# The on/off current ratio of a DRAM access transistor

**Student:** I want to size the access transistor of a DRAM cell. You say the retention time and the write time fix its on/off current ratio without the storage capacitance. Both times are times for moving charge on a capacitor. How can the capacitor drop out?

**Lecturer:** Let us fix the premises first, for a cell that stores a high level.

1. The storage node has voltage $V$, and its capacitance $C$ to fixed potentials is constant over the voltages used.
2. All charge entering or leaving the node passes through the access transistor.
3. Within each phase the gate and bit-line voltages are constant, and the transistor current is a continuous function of $V$ alone.
4. Write-back raises the node from $V_1$ to $V_2$, a prescribed swing $\Delta V_w = V_2 - V_1 > 0$. Retention may lower it from $V_2$ to $V_2 - \Delta V_r$, with a prescribed loss $\Delta V_r > 0$.

I count both currents as positive: $i_\text{on}(V) > 0$ flows into the node during write-back, and $i_\text{off}(V) > 0$ flows out during retention. Each stays positive over its whole voltage interval, end points included.

**Student:** Then write the charge balance.

**Lecturer:** During write-back, premises 1 and 2 give

$$C\,\frac{dV}{dt} = i_\text{on}(V).$$

Integrate over the write time $t_\text{write}$, in which the node covers the swing:

$$\int_0^{t_\text{write}} i_\text{on}\,dt = C\,(V_2 - V_1) = C\,\Delta V_w .$$

Define the mean write current as the time average, $I_\text{on} = \frac{1}{t_\text{write}}\int_0^{t_\text{write}} i_\text{on}\,dt$. Then

$$I_\text{on} = \frac{C\,\Delta V_w}{t_\text{write}} .$$

During retention the current leaves the node, so the sign changes:

$$-C\,\frac{dV}{dt} = i_\text{off}(V).$$

Let the allowed loss be used up exactly at the retention time $t_\text{ret}$. The same integration and the same kind of average give

$$I_\text{off} = \frac{C\,\Delta V_r}{t_\text{ret}} .$$

Now divide:

$$\boxed{\frac{I_\text{on}}{I_\text{off}} = \frac{t_\text{ret}}{t_\text{write}}\,\frac{\Delta V_w}{\Delta V_r}}$$

The factor $C$ stands in the numerator and in the denominator, and it cancels.

**Student:** That looks like a trick of definition. The write current falls as the node approaches the bit-line voltage. Your time average depends on how the node moves, and that depends on $C$. Perhaps you have hidden the capacitance inside the mean.

**Lecturer:** We can test that. Because $i_\text{on}$ is positive, $V$ rises steadily and we may use it as the integration variable. From $dt = C\,dV/i_\text{on}(V)$,

$$t_\text{write} = C\int_{V_1}^{V_2}\frac{dV}{i_\text{on}(V)} .$$

Insert this into $I_\text{on} = C\,\Delta V_w/t_\text{write}$:

$$I_\text{on} = \frac{\Delta V_w}{\displaystyle\int_{V_1}^{V_2}\frac{dV}{i_\text{on}(V)}} .$$

This is the harmonic mean of the current over the voltage interval. It contains the transistor's current curve and the two end voltages, but no $C$. The same steps for retention give

$$I_\text{off} = \frac{\Delta V_r}{\displaystyle\int_{V_2-\Delta V_r}^{V_2}\frac{dV}{i_\text{off}(V)}} .$$

**Student:** Show me one case where the current really changes during the write.

**Lecturer:** Take $i_\text{on} = G\,(V_B - V)$ with a constant conductance $G$ and a bit-line voltage $V_B$ that lies $\delta = V_B - V_2 > 0$ above the final node voltage. Then

$$t_\text{write} = \frac{C}{G}\int_{V_1}^{V_2}\frac{dV}{V_B - V} = \frac{C}{G}\ln\frac{V_B - V_1}{V_B - V_2} = \frac{C}{G}\ln\!\left(1+\frac{\Delta V_w}{\delta}\right),$$

and therefore

$$I_\text{on} = \frac{C\,\Delta V_w}{t_\text{write}} = \frac{G\,\Delta V_w}{\ln(1+\Delta V_w/\delta)} .$$

A larger $C$ stretches the motion in time, but the node spends the same fraction of that time in each voltage range. The mean stays put.

**Student:** Now I am confused about what is fixed. If I double $C$ and keep the transistor, the write takes twice as long.

**Lecturer:** And the node takes twice as long to lose $\Delta V_r$. The ratio of the two times is unchanged, as the boxed relation requires. If instead you hold both times fixed and double $C$, both mean currents must double. Their ratio is again unchanged.

**Student:** Then the capacitance is irrelevant to whether the cell meets its timing?

**Lecturer:** No. Keep one transistor, with its two mean currents, and treat $t_\text{write}$ and $t_\text{ret}$ as specifications. The write must finish in time:

$$\frac{C\,\Delta V_w}{I_\text{on}} \le t_\text{write} \quad\Longrightarrow\quad C \le \frac{I_\text{on}\,t_\text{write}}{\Delta V_w} .$$

The node voltage falls steadily during retention, so the loss stays within its allowance if reaching $\Delta V_r$ takes at least $t_\text{ret}$:

$$\frac{C\,\Delta V_r}{I_\text{off}} \ge t_\text{ret} \quad\Longrightarrow\quad C \ge \frac{I_\text{off}\,t_\text{ret}}{\Delta V_r} .$$

A capacitance satisfying both exists if and only if the lower bound does not exceed the upper one:

$$\frac{I_\text{off}\,t_\text{ret}}{\Delta V_r} \le \frac{I_\text{on}\,t_\text{write}}{\Delta V_w}
\quad\Longleftrightarrow\quad
\frac{I_\text{on}}{I_\text{off}} \ge \frac{t_\text{ret}}{t_\text{write}}\,\frac{\Delta V_w}{\Delta V_r} .$$

So the boxed value is the smallest ratio that permits a solution. The ratio tells you whether a suitable capacitance exists, and the individual currents tell you where it lies.

**Student:** I still have an objection to premise 4. Before write-back, the cell shares its charge with the bit line. The voltage $V_1$ from which the write starts then depends on $C$.

**Lecturer:** It does. Suppose a full cell at $V_2$ is connected to an isolated bit line of constant capacitance $C_b$, precharged to $V_p < V_2$. They settle at $V_1$, and the charge lost by the cell equals the charge gained by the bit line:

$$C\,(V_2 - V_1) = C_b\,(V_1 - V_p).$$

With $V_1 = V_2 - \Delta V_w$ this becomes $C\,\Delta V_w = C_b\,(V_2 - V_p - \Delta V_w)$, so

$$\Delta V_w = \frac{C_b}{C + C_b}\,(V_2 - V_p).$$

The boxed relation still holds with this swing, but changing $C$ now changes $\Delta V_w$. Independence from $C$ is therefore a statement at prescribed swings, which is why premise 4 prescribes them.

**Student:** And premise 2? Suppose the capacitor's dielectric leaks as well.

**Lecturer:** Let a further mean current $I_x$ leave the node during retention. The two currents share the charge allowance:

$$I_\text{off} + I_x = \frac{C\,\Delta V_r}{t_\text{ret}} .$$

For $I_x < C\,\Delta V_r/t_\text{ret}$, the required ratio is

$$\frac{I_\text{on}}{I_\text{off}} = \frac{C\,\Delta V_w/t_\text{write}}{C\,\Delta V_r/t_\text{ret} - I_x}
= \frac{t_\text{ret}}{t_\text{write}}\,\frac{\Delta V_w}{\Delta V_r}\;\frac{1}{1 - \dfrac{I_x\,t_\text{ret}}{C\,\Delta V_r}} .$$

With a fixed positive $I_x$ the ratio is larger than the boxed value and depends on $C$. If $I_x = kC$ with $k$ independent of $C$, the last factor becomes $1/(1 - k\,t_\text{ret}/\Delta V_r)$, and $C$ cancels again.

How strongly does a fixed leakage $I_x$ make the required ratio depend on the capacitance? The plot shows the required ratio, divided by the boxed value, against $C$ in units of $I_x\,t_\text{ret}/\Delta V_r$, with $I_x$, both times and both swings held fixed. At 2 of these units the transistor needs twice the boxed ratio; a smaller $C$ raises the demand steeply, while a larger one brings it down towards the leakage-free value.

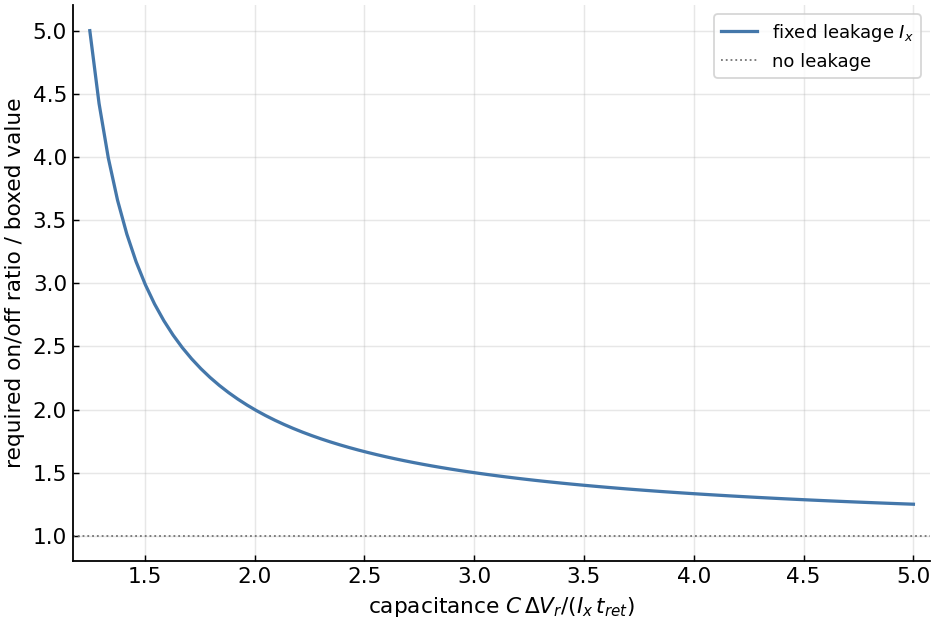

**Student:** Fine. Give me numbers, under the original four premises.

**Lecturer:** Take a retention time of 32 ms and a write-back time of 8 ns, with both phases at 95 °C. Temperature acts through the two current curves, so both mean currents refer to the transistor at that temperature. For a model cell I assume a write swing $\Delta V_w$ of 0.5 V and an allowed loss $\Delta V_r$ of 0.1 V. The time ratio is 4.00 × 10⁶ and the swing ratio is 5, so

$$\frac{I_\text{on}}{I_\text{off}} = \frac{t_\text{ret}}{t_\text{write}}\,\frac{\Delta V_w}{\Delta V_r}$$

has the value 2.00 × 10⁷.

**Student:** And if I change the capacitor?

**Lecturer:** Assume a capacitance of 5 fF, then double it, with the times and swings held fixed. The mean currents follow from $C\,\Delta V_w/t_\text{write}$ and $C\,\Delta V_r/t_\text{ret}$:

| $C$ (fF) | $I_\text{on}$ (nA) | $I_\text{off}$ (fA) | $I_\text{on}/I_\text{off}$ |
|---|---|---|---|
| 5 | 312 | 15.6 | 2.00 × 10⁷ |
| 10 | 625 | 31.2 | 2.00 × 10⁷ |

Both currents double from the first row to the second, and the ratio required of this model cell stays the same.